\section*{Most stable line-to-space ratio of resist lines at fixed pitch}

\subsection*{1. Result}

Dense resist lines have pitch $P$, line width $W$ and space $S=P-W$. Rinse liquid left in a space pulls its two walls together. For the model of Section 2, the height above which the walls collapse is
\begin{equation}
H_c=\left[\frac{E'\,W^3\,(P-W)^2}{24\,\gamma}\right]^{1/4},
\label{eq:result}
\end{equation}
where $E'$ is the plane-strain modulus of the resist and $\gamma$ the surface tension of the liquid. At fixed pitch and materials, $H_c$ is largest at
\begin{equation}
W=\tfrac35P,\qquad S=\tfrac25P,\qquad W:S=3:2 .
\label{eq:ratio}
\end{equation}

\subsection*{2. Premises and conventions}

\begin{enumerate}
\item Each line is a straight wall of rectangular section, height $H$ and width $W$, long in the direction along the line. It is clamped at the substrate and free at the top.
\item The resist is linearly elastic and isotropic, with Young modulus $E$ and Poisson ratio $\nu$. The wall bends as a thin plate with small slopes. Strain along the line is zero, so $E'=E/(1-\nu^2)$.
\item Every second space is filled with liquid to the top of the lines; the others are drained. Each line thus has one wet and one dry side.
\item The liquid wets the resist completely (contact angle zero). Gravity is left out, so the pressure in the liquid is uniform.
\item The meniscus is computed as if its walls were vertical, at the actual separation $d$ of the line tops. The load on a line is the pressure difference between its two sides; forces acting at the contact line are left out.
\item Motion is slow. A line passes through the static shapes of a uniformly loaded wall, and its top moves at a rate proportional to the unbalanced pressure.
\end{enumerate}

The coordinate $z$ runs from the substrate ($z=0$) to the top ($z=H$). Deflections count as positive towards the wet space. All forces are per unit length along the line.

\subsection*{3. Capillary pressure}

A long space has a cylindrical meniscus. At zero contact angle its section is a semicircle that touches both walls, so its radius is $d/2$. Laplace's law for a cylinder gives a liquid pressure below ambient by
\begin{equation}
q=\frac{\gamma}{d/2}=\frac{2\gamma}{d}.
\label{eq:laplace}
\end{equation}
The dry side of each line is at ambient pressure. Each line therefore carries the uniform load $q$ towards the wet space.

During drying the meniscus starts flat and curves until it reaches the semicircle. This build-up is described by a load factor $s$ that rises from 0 to 1:
\begin{equation}
q=\frac{2s\gamma}{d},\qquad 0\le s\le1 .
\label{eq:load}
\end{equation}

\subsection*{4. Stiffness of one line}

The bending rigidity per unit length of line follows from the bending stress $E'x\,w''$ at distance $x$ from the mid-plane:
\begin{equation}
D=E'\int_{-W/2}^{W/2}x^2\,dx=\frac{E'W^3}{12}.
\label{eq:D}
\end{equation}
The deflection $w(z)$ under the uniform load $q$ obeys
\begin{equation}
D\,w''''=q,\qquad w(0)=w'(0)=0,\qquad w''(H)=w'''(H)=0 .
\label{eq:beam}
\end{equation}
The first pair of conditions expresses the clamped foot. The second pair expresses a top free of moment and shear force. Two integrations from the top give
\begin{equation}
D\,w''=\frac{q}{2}(H-z)^2 .
\end{equation}
Two more from the foot give
\begin{equation}
w(z)=\frac{q}{24D}\left(z^4-4Hz^3+6H^2z^2\right).
\label{eq:shape}
\end{equation}
At $z=H$ the bracket equals $3H^4$. The deflection of the top is therefore
\begin{equation}
\delta=w(H)=\frac{qH^4}{8D}.
\label{eq:tip}
\end{equation}
Equivalently, a deflection $\delta$ needs the pressure $k\delta$, with
\begin{equation}
k=\frac{8D}{H^4}=\frac{2E'W^3}{3H^4}.
\label{eq:k}
\end{equation}

\subsection*{5. Equilibrium of the pair}

Let the two walls of a wet space deflect by $\delta_1$ and $\delta_2$. Their tops are then separated by $d=S-\delta_1-\delta_2$. Both walls feel the same liquid pressure, so equilibrium requires
\begin{equation}
k\delta_1=\frac{2s\gamma}{d}=k\delta_2 .
\end{equation}
Hence $\delta_1=\delta_2=\delta$ and $d=S-2\delta$. Define the closed fraction of the space and the load parameter
\begin{equation}
u=\frac{2\delta}{S},\qquad
\lambda=\frac{4\gamma}{kS^2}=\frac{6\gamma H^4}{E'W^3S^2}.
\label{eq:lambda}
\end{equation}
With $\delta=uS/2$ and $d=S(1-u)$, the balance $k\delta\,d=2s\gamma$ becomes
\begin{equation}
u(1-u)=s\lambda,\qquad 0\le u<1 .
\label{eq:balance}
\end{equation}
The left side has its maximum $1/4$ at $u=1/2$. For $0<s\lambda<1/4$ there are two equilibria,
\begin{equation}
u_\pm=\frac{1\pm\sqrt{1-4s\lambda}}{2}.
\label{eq:roots}
\end{equation}
They merge at $s\lambda=1/4$. For $s\lambda>1/4$ there is none.

\subsection*{6. Stability and pull-in}

Displace the tops from equilibrium by small amounts $\epsilon_1,\epsilon_2$. The elastic pressure on wall 1 rises by $k\epsilon_1$. The capillary pressure rises by $(2s\gamma/d^2)(\epsilon_1+\epsilon_2)$, because $d$ shrinks by $\epsilon_1+\epsilon_2$. With $a=2s\gamma/d^2$, the net restoring pressures are
\begin{equation}
\begin{pmatrix}k-a&-a\\-a&k-a\end{pmatrix}
\begin{pmatrix}\epsilon_1\\\epsilon_2\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The eigenvectors are:
\begin{itemize}
\item $(1,-1)$, both lines leaning the same way, with eigenvalue $k>0$. The separation is unchanged, so this motion is restored.
\item $(1,1)$, the lines closing on each other, with eigenvalue $k-2a$.
\end{itemize}
At equilibrium $2s\gamma/d=k\delta$, so $a=k\delta/d$ and
\begin{equation}
k-2a=k\left(1-\frac{2\delta}{d}\right)=k\,\frac{1-2u}{1-u}.
\label{eq:eigen}
\end{equation}
This is positive for $u<1/2$ and negative for $u>1/2$. The root $u_-$ is stable and $u_+$ is unstable.

As $s$ rises from zero, the lines start upright and follow $u_-$. Two cases arise.
\begin{itemize}
\item $\lambda<1/4$: the stable root persists up to $s=1$. The lines lean but stand.
\item $\lambda>1/4$: the stable root disappears at $s=1/(4\lambda)<1$. Beyond it the unbalanced inward pressure is
\begin{equation}
\frac{2s\gamma}{d}-k\delta=\frac{kS}{2(1-u)}\bigl[s\lambda-u(1-u)\bigr]>0
\label{eq:excess}
\end{equation}
for every $u$ between 0 and 1. The tops move inward until they touch.
\end{itemize}
The threshold is $\lambda=1/4$. There each top has moved by $S/4$, and half of the space is still open.

\subsection*{7. Critical height}

Setting $\lambda=1/4$ in \eqref{eq:lambda} gives
\begin{equation}
\frac{6\gamma H_c^4}{E'W^3S^2}=\frac14
\quad\Longrightarrow\quad
H_c^4=\frac{E'W^3S^2}{24\gamma}.
\label{eq:Hc}
\end{equation}
With $S=P-W$ this is \eqref{eq:result}. The exponents have separate origins:
\begin{itemize}
\item $W^3$ comes from the bending rigidity.
\item One factor $S$ comes from the Laplace pressure, which falls as the space widens.
\item The other factor $S$ comes from the travel that the tops must cover.
\end{itemize}

Two changes of the closing condition alter the constant 24 and leave the exponents alone.
\begin{itemize}
\item \emph{One wall rigid.} Then $d=S-\delta$, and the balance at $s=1$ is $\delta(S-\delta)=2\gamma/k$. The left side is at most $S^2/4$, so the threshold is $k=8\gamma/S^2$ and $H_c^4=E'W^3S^2/(12\gamma)$.
\item \emph{Pressure frozen at its upright value} $2\gamma/S$, with both lines free and collapse defined by contact at $\delta=S/2$. Then $k=4\gamma/S^2$ and $H_c^4=E'W^3S^2/(6\gamma)$.
\end{itemize}
The optimum found next holds for all three conditions, because a constant factor does not move a maximum.

\subsection*{8. Best division of the pitch}

Let $f=W/P$ be the line fraction, $0<f<1$. At fixed $P$, $E'$ and $\gamma$,
\begin{equation}
H_c=\left(\frac{E'P^5}{24\gamma}\right)^{1/4}g(f)^{1/4},\qquad g(f)=f^3(1-f)^2 .
\label{eq:g}
\end{equation}
The fourth root is increasing, so $H_c$ and $g$ peak at the same $f$. Differentiation gives
\begin{equation}
g'(f)=3f^2(1-f)^2-2f^3(1-f)=f^2(1-f)(3-5f).
\label{eq:gprime}
\end{equation}
The factor $f^2(1-f)$ is positive throughout the interval. Thus $g$ rises for $f<3/5$ and falls for $f>3/5$. Its maximum over the whole interval is at $f=3/5$, which proves \eqref{eq:ratio}.

The inequality of arithmetic and geometric means gives the same result without calculus. Apply it to the five positive numbers $W/3,\,W/3,\,W/3,\,S/2,\,S/2$, whose sum is $W+S=P$:
\begin{equation}
\left(\frac W3\right)^3\left(\frac S2\right)^2\le\left(\frac P5\right)^5 .
\end{equation}
Equality holds when $W/3=S/2$, that is, $W:S=3:2$. The largest critical height is therefore
\begin{equation}
H_{\max}=\left(\frac{E'P^5}{24\gamma}\cdot\frac{3^3\,2^2}{5^5}\right)^{1/4}.
\label{eq:Hmax}
\end{equation}

\subsection*{9. Consequences}

\textbf{Gain over equal lines and spaces.} At $f=1/2$, $g=1/2^5$. Hence
\begin{equation}
\frac{H_{\max}}{H_c(f=1/2)}=\left(\frac{3^3\,2^7}{5^5}\right)^{1/4}=1.025.
\label{eq:gain}
\end{equation}

\textbf{Fixed height.} If $H$ is prescribed instead, \eqref{eq:Hc} gives the largest surface tension that the lines withstand:
\begin{equation}
\gamma_c=\frac{E'W^3S^2}{24H^4}.
\label{eq:gammac}
\end{equation}
It is proportional to $g$ and peaks at the same 3:2 ratio. Its gain over 1:1 is the fourth power of \eqref{eq:gain}, a factor of 1.106.

\textbf{Width errors.} At the optimum the first derivative of $\ln g$ vanishes. The second derivative is
\begin{equation}
(\ln g)''=-\frac{3}{f^2}-\frac{2}{(1-f)^2}=-\frac{25}{3}-\frac{25}{2}=-\frac{125}{6}.
\end{equation}
Since $\ln H_c$ contains $\tfrac14\ln g$, a width error $\Delta W$ at fixed pitch gives, to second order,
\begin{equation}
\frac{H_c}{H_{\max}}\simeq1-\frac{125}{48}\left(\frac{\Delta W}{P}\right)^2 .
\label{eq:tolerance}
\end{equation}
A small error of either sign costs height in second order. At 1:1 the response is of first order:
\begin{equation}
\frac{d\ln H_c}{dW}=\frac14\left(\frac3W-\frac2S\right)=\frac{1}{2P}
\qquad(W=S=P/2).
\end{equation}
Its sign is positive, so a sufficiently small widening of the lines from 1:1, at fixed pitch, raises the critical height.

\subsection*{10. Illustration: KrF lines at 200 nm pitch}

Model parameters, all assumed: Young modulus $E=2$ GPa, Poisson ratio $\nu=0.35$, surface tension $\gamma=0.03$ N/m. They give $E'=2.28$ GPa. The heights below are results of this model.

The optimum is $W=120$ nm and $S=80$ nm. Equation \eqref{eq:result} gives, for four ways of dividing the pitch:

\begin{center}
\begin{tabular}{ccc}
\hline
$W$ (nm) & $S$ (nm) & $H_c$ (nm)\\
\hline
80 & 120 & 391\\
100 & 100 & 422\\
120 & 80 & 433\\
140 & 60 & 421\\
\hline
\end{tabular}
\end{center}

Take lines of height $H=425$ nm, which lies between the critical heights for 1:1 and 3:2.
\begin{itemize}
\item \textbf{1:1.} Equation \eqref{eq:lambda} gives $\lambda=0.2577>1/4$. No equilibrium exists at full meniscus curvature, and the lines collapse.
\item \textbf{3:2.} Here $\lambda=0.2330<1/4$. The stable root of \eqref{eq:roots} at $s=1$ is $u_-=0.370$. Each top leans inward by $\delta=u_-S/2=14.8$ nm, and 50.4 nm of the space stays open.
\end{itemize}
A line 10 nm wider than the optimum, at the same pitch, lowers the critical height by 0.67\% according to \eqref{eq:result}; the quadratic form \eqref{eq:tolerance} gives 0.65\%. At this pitch and height, the change from 1:1 to 3:2 turns collapsing lines into standing ones with the same resist and the same rinse liquid.

The critical height has a single, flat-topped maximum at $W=120$ nm and falls off towards both narrower and wider lines. The plot shows $H_c$ from \eqref{eq:result} against $W$ at fixed $P=200$ nm, $E'=2.28$ GPa and $\gamma=0.03$ N/m. The horizontal line at $H=425$ nm passes above the curve at 1:1, where the lines collapse, and below it at 3:2, where they stand.

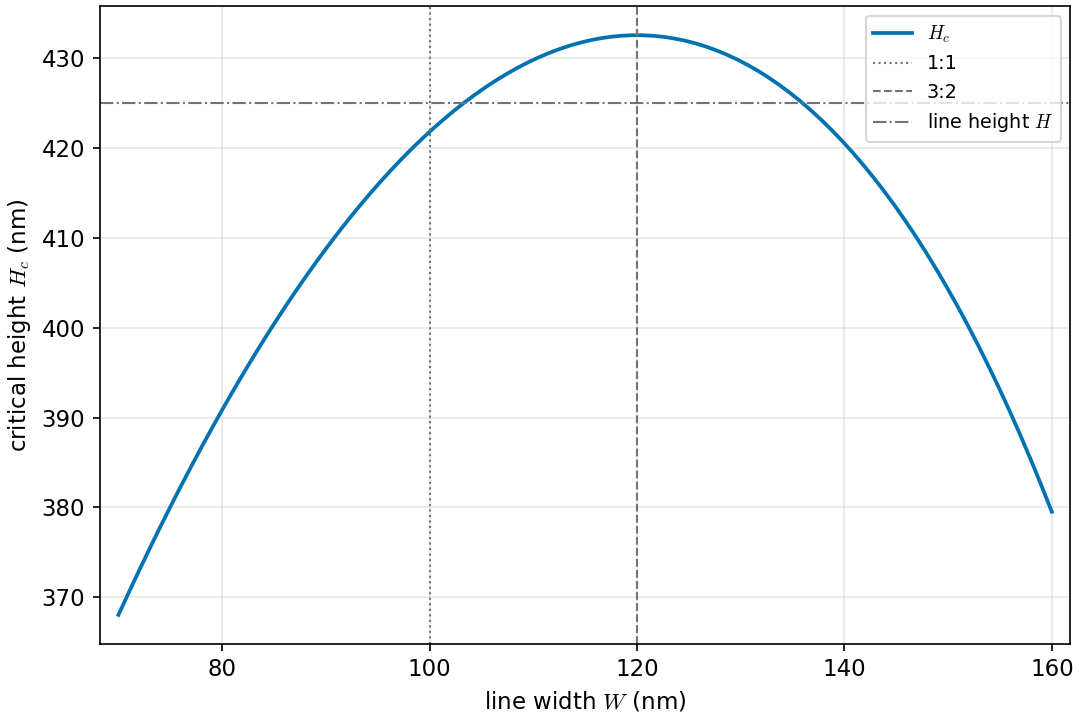

